\section*{Energy penalty of multivalued signalling at fixed noise spacing}

A signalling node has a constant capacitance $C$ to ground. In each symbol interval it is driven to one of $r$ levels,
\begin{equation}
V_m = m\,d, \qquad m = 0,1,\dots,r-1, \qquad r\ge 2,
\label{eq:levels}
\end{equation}
where $r$ is an integer and $d>0$ is the spacing of neighbouring levels. The problems below find the mean energy turned into heat per transmitted bit, and how it depends on $r$ when $d$ is held fixed.

The following premises hold throughout, except where a problem replaces one of them.
\begin{itemize}
\item Each level has its own ideal supply of constant voltage $V_m$, which can deliver charge and take it back. Ground serves as the supply of level 0.
\item A switch connects the node to the supply of the new level, and no other path carries charge to or from the node.
\item The interval is long enough for the node to settle, so that each transition starts at the previous level and ends at the new one.
\item The levels are equally likely, and successive levels are independent.
\end{itemize}
Energy used to operate the switches and the receiver is not counted. The word \emph{symbol} means the level sent in one interval.

\subsection*{Problem 1: What a fixed spacing holds constant}

The receiver places a decision threshold halfway between each pair of neighbouring levels. Find the largest noise amplitude that every level tolerates in both directions, and find the total voltage swing.

\textbf{Solution.} The thresholds lie at $(m+\tfrac12)d$ for $m=0,\dots,r-2$. Each level therefore has its nearest threshold at a distance $d/2$. If a noise voltage $n$ is added to the level, the decision remains correct whenever $|n|<d/2$. A larger amplitude can carry a level across its nearest threshold. The noise margin is thus
\begin{equation}
V_{\mathrm{NM}}=\frac d2 ,
\label{eq:margin}
\end{equation}
which does not contain $r$. The swing is the distance from the lowest level to the highest,
\begin{equation}
S=V_{r-1}-V_0=(r-1)\,d .
\label{eq:swing}
\end{equation}
Comparing different $r$ at fixed $d$ therefore means comparing them at equal noise margin, while the swing grows with $r$.

\subsection*{Problem 2: Heat from one transition}

The node is at $V_i$ when it is connected to the supply at $V_j$. Find the energy dissipated, first for a switch of constant resistance $R$, then for a switch with any current--voltage characteristic that lets the node settle at $V_j$.

\textbf{Solution.} With a constant resistance, the voltage across the switch starts at $V_j-V_i$ and decays with the time constant $RC$. The current into the node is
\begin{equation}
I(t)=\frac{V_j-V_i}{R}\,e^{-t/(RC)} .
\end{equation}
The heat is the time integral of $RI^2$:
\begin{equation}
Q_{ij}=\frac{(V_j-V_i)^2}{R}\int_0^\infty e^{-2t/(RC)}\,dt
=\frac{(V_j-V_i)^2}{R}\cdot\frac{RC}{2}
=\frac C2\,(V_j-V_i)^2 .
\label{eq:one}
\end{equation}
The resistance has cancelled.

For a general switch, use the energy balance. The charge that leaves the supply is $C(V_j-V_i)$, counted as negative when it flows back. It leaves at the constant voltage $V_j$, so the supply delivers $CV_j(V_j-V_i)$. The stored energy changes by $\tfrac12C(V_j^2-V_i^2)$. The difference is heat:
\begin{equation}
Q_{ij}=CV_j(V_j-V_i)-\frac C2\left(V_j^2-V_i^2\right)=\frac C2\,(V_j-V_i)^2 .
\label{eq:balance}
\end{equation}
Rising and falling transitions of equal size therefore dissipate equally. A jump across $k$ spacings costs $k^2$ times as much as a jump across one.

\subsection*{Problem 3: Mean heat per symbol}

Average the result of Problem 2 over all transitions, including those in which the level stays the same.

\textbf{Solution.} Independence and equal likelihood give each ordered pair $(i,j)$ the probability $1/r^2$. Sort the pairs by the size $k=|j-i|$ of the jump. For $k\ge1$ there are $r-k$ upward pairs and $r-k$ downward pairs. Pairs with $k=0$ dissipate nothing. The mean square jump, in units of $d^2$, is
\begin{equation}
\left\langle (j-i)^2\right\rangle=\frac{2}{r^2}\sum_{k=1}^{r-1}(r-k)\,k^2 .
\end{equation}
The standard sums of squares and cubes are
\begin{equation}
\sum_{k=1}^{r-1}k^2=\frac{(r-1)r(2r-1)}{6},\qquad
\sum_{k=1}^{r-1}k^3=\frac{r^2(r-1)^2}{4}.
\end{equation}
Inserting them gives
\begin{equation}
\left\langle (j-i)^2\right\rangle
=2(r-1)\left[\frac{2r-1}{6}-\frac{r-1}{4}\right]
=\frac{(r-1)(r+1)}{6}=\frac{r^2-1}{6}.
\label{eq:meansq}
\end{equation}
Multiplication by $Cd^2/2$ yields the mean heat per symbol,
\begin{equation}
E_{\mathrm{sym}}(r)=\frac{C d^2\,(r^2-1)}{12}.
\label{eq:esym}
\end{equation}
The binary case checks the factor. Two of the four ordered pairs are transitions, and each dissipates $\tfrac12Cd^2$, so the mean is $\tfrac14Cd^2$. Equation~\eqref{eq:esym} gives the same value at $r=2$.

\subsection*{Problem 4: Which supplies deliver the energy}

Find the mean net charge that each supply delivers per symbol. Show that the supplies together deliver exactly $E_{\mathrm{sym}}$, and identify the supplies that take charge back.

\textbf{Solution.} Supply $m$ is selected with probability $1/r$. When it is selected, it delivers $C(V_m-V_i)$, where $V_i$ is the previous level. The mean previous level is $(r-1)d/2$. The mean charge per symbol from supply $m$ is therefore
\begin{equation}
q_m=\frac{Cd}{r}\left(m-\frac{r-1}{2}\right).
\label{eq:charge}
\end{equation}
Supplies above the middle of the swing deliver net charge, and supplies below it absorb net charge. The mean energy delivered by all of them is
\begin{equation}
\sum_{m=0}^{r-1}V_mq_m=\frac{Cd^2}{r}\sum_{m=0}^{r-1}m\left(m-\frac{r-1}{2}\right)
=\frac{Cd^2(r^2-1)}{12}.
\label{eq:supply}
\end{equation}
This equals $E_{\mathrm{sym}}$, as it must: the previous and the new level have the same distribution, so the mean stored energy does not change.

For $r=4$ the supply at $V_1=d$ has $q_1=-Cd/8$. It takes back the energy $Cd^2/8$ per symbol on average. Equation~\eqref{eq:supply} credits this energy in full, which is why the premises require supplies that can accept charge and keep its energy available.

\subsection*{Problem 5: One supply in place of many}

Replace the separate supplies by a single one at the top level $V_{r-1}$. Each upward transition draws its charge from this supply through a series device that stops at the new level. Each downward transition discharges the node to ground until the new level is reached. Find the mean heat per symbol.

\textbf{Solution.} The energy drawn in an upward jump of $k$ spacings is $(r-1)d\cdot Ckd$. A downward jump draws none. With $r-k$ upward pairs for each $k$, the mean upward jump is
\begin{equation}
\frac{1}{r^2}\sum_{k=1}^{r-1}(r-k)\,k=\frac{r^2-1}{6r}.
\end{equation}
The mean stored energy is again unchanged from symbol to symbol, so the mean energy drawn all becomes heat:
\begin{equation}
E_{\mathrm{one}}(r)=\frac{Cd^2(r-1)(r^2-1)}{6r}
=\left(2-\frac2r\right)E_{\mathrm{sym}}(r).
\label{eq:eone}
\end{equation}
The two arrangements agree for $r=2$, where the upper level is the top supply and the lower level is ground. For $r>2$ the factor in parentheses is greater than 1. Separate supplies thus save energy in a multivalued link, and the comparison with binary in the next problems grants the link this saving.

\subsection*{Problem 6: From symbols to bits}

Return to separate supplies. Find the mean heat per bit, and its ratio to the binary value at equal $C$ and $d$.

\textbf{Solution.} The information in a symbol is the entropy of its distribution. For $r$ equally likely levels,
\begin{equation}
b(r)=-\sum_{m=0}^{r-1}\frac1r\log_2\frac1r=\log_2 r .
\end{equation}
Because successive symbols are independent, $N$ symbols carry $N\log_2 r$ bits. Their mean heat is $N E_{\mathrm{sym}}$. The quotient is
\begin{equation}
\boxed{\,E_{\mathrm{bit}}(r)=\frac{C d^2\,(r^2-1)}{12\,\log_2 r}\,}
\label{eq:ebit}
\end{equation}
For $r=2$ this is $\tfrac14Cd^2$. The energy penalty relative to binary is therefore
\begin{equation}
\rho(r)=\frac{E_{\mathrm{bit}}(r)}{E_{\mathrm{bit}}(2)}=\frac{r^2-1}{3\log_2 r}.
\label{eq:penalty}
\end{equation}
The numerator carries the cost of larger jumps, and the logarithm carries the gain in information. Evaluation for four values of $r$ gives:

\begin{center}
\begin{tabular}{cccc}
\hline
$r$ & bits per symbol & $E_{\mathrm{bit}}/(Cd^2)$ & $\rho$\\
\hline
2 & 1 & 0.250 & 1\\
3 & 1.58 & 0.421 & 1.68\\
4 & 2 & 0.625 & 2.50\\
8 & 3 & 1.75 & 7\\
\hline
\end{tabular}
\end{center}

\subsection*{Problem 7: Binary has the lowest energy per bit}

(a) Prove that $E_{\mathrm{bit}}(r)$ increases with $r$ at fixed $C$ and $d$. (b) Find what happens if the swing $S$ is held fixed instead.

\textbf{Solution.} (a) Replace the integer $r$ by a real variable $x>1$ and write $\log_2x=\ln x/\ln2$. Then
\begin{equation}
\frac{E_{\mathrm{bit}}(x)}{Cd^2}=\frac{\ln2}{12}\,\frac{x^2-1}{\ln x}.
\end{equation}
Its derivative is
\begin{equation}
\frac{d}{dx}\,\frac{E_{\mathrm{bit}}(x)}{Cd^2}
=\frac{\ln2}{12}\,\frac{g(x)}{x(\ln x)^2},
\qquad g(x)=2x^2\ln x-x^2+1 .
\label{eq:derivative}
\end{equation}
The factor in front of $g$ is positive, so the sign of $g$ decides. At the lower end $g(1)=0$, and $g'(x)=4x\ln x$. Hence
\begin{equation}
g(x)=\int_1^x4u\ln u\,du>0\qquad (x>1),
\end{equation}
since the integrand is positive for $u>1$. The function $E_{\mathrm{bit}}(x)$ thus increases for all $x>1$, and so does its sequence of values at $r=2,3,4,\dots$. The smallest member of that sequence is the binary one.

(b) At fixed swing, equation~\eqref{eq:swing} gives $d=S/(r-1)$. Insertion in equation~\eqref{eq:ebit} yields
\begin{equation}
E_{\mathrm{bit}}=\frac{CS^2}{12\log_2r}\,\frac{r+1}{r-1}.
\label{eq:fixedswing}
\end{equation}
The fraction $(r+1)/(r-1)=1+2/(r-1)$ falls with $r$, and $1/\log_2r$ falls too. The energy per bit now decreases with $r$, but the noise margin shrinks to $S/[2(r-1)]$. The order of the radices is thus reversed when levels are packed into a fixed swing. The advantage of binary proved in part (a) belongs to the comparison at equal noise margin.

Fixed spacing is compared with fixed swing in the plot, which shows the energy per bit at constant $C$, divided by its binary value in each case. The points are the possible integer values of $r$, and the curves continue them to real values. From the common value 1 at $r=2$ the two cases move apart: at $r=8$ the ratio has risen to 7 for fixed $d$ and fallen to 0.143 for fixed $S$.

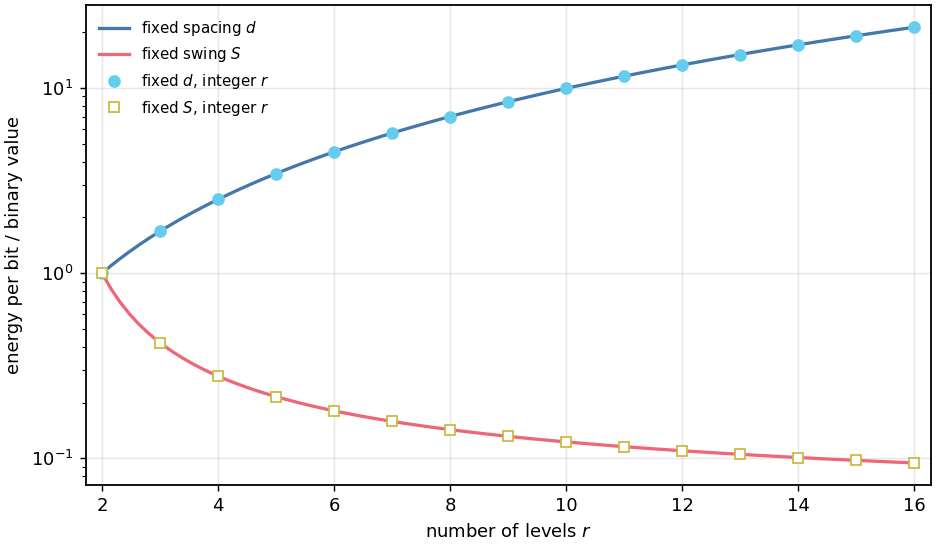

\subsection*{Problem 8: A quaternary link}

A link uses $r=4$ levels with $d=0.2$~V and $C=1$~pF, and it carries 10~Gbit/s. (a) Find the mean heat per symbol by listing the jumps. (b) Find the heat per bit and the mean power, and compare them with a binary link of the same $C$, $d$ and bit rate. (c) Find the spacing at which the quaternary link would match the energy per bit of that binary link. (d) Find the energy per bit if the quaternary link has one supply, as in Problem 5.

\textbf{Solution.} (a) The levels are 0, 0.2, 0.4 and 0.6~V. Among the 16 ordered pairs, 4 involve no jump, 6 involve a jump of $d$, 4 a jump of $2d$ and 2 a jump of $3d$. The mean heat is
\begin{equation}
E_{\mathrm{sym}}(4)=\frac{Cd^2}{2}\cdot\frac{6\cdot1+4\cdot4+2\cdot9}{16}
=\frac54\,Cd^2=50\ \text{fJ},
\end{equation}
in agreement with equation~\eqref{eq:esym}.

(b) Each symbol carries two bits, so
\begin{equation}
E_{\mathrm{bit}}(4)=\frac58\,Cd^2=25\ \text{fJ},\qquad
E_{\mathrm{bit}}(2)=\frac14\,Cd^2=10\ \text{fJ}.
\end{equation}
The penalty is $\rho(4)=5/2$. Both links have a noise margin of 100~mV. The mean power is the energy per bit times the bit rate, which gives 0.250~mW for the quaternary link and 0.100~mW for the binary one. The quaternary link sends half as many symbols per second, but each symbol dissipates five times as much on average.

(c) Let the quaternary spacing be $d'$ while the binary spacing stays at $d$. Equal energy per bit requires $\tfrac58Cd'^2=\tfrac14Cd^2$, hence
\begin{equation}
d'=\sqrt{\frac25}\;d=0.126\ \text{V}.
\end{equation}
The noise margin of the quaternary link then falls to 63.2~mV. At equal energy per bit, the penalty appears as lost noise margin.

(d) For $r=4$ the factor in equation~\eqref{eq:eone} is $3/2$. The energy per bit rises to 37.5~fJ. The binary link still needs 10~fJ, because its two arrangements coincide, so the penalty grows from $5/2$ to $15/4$.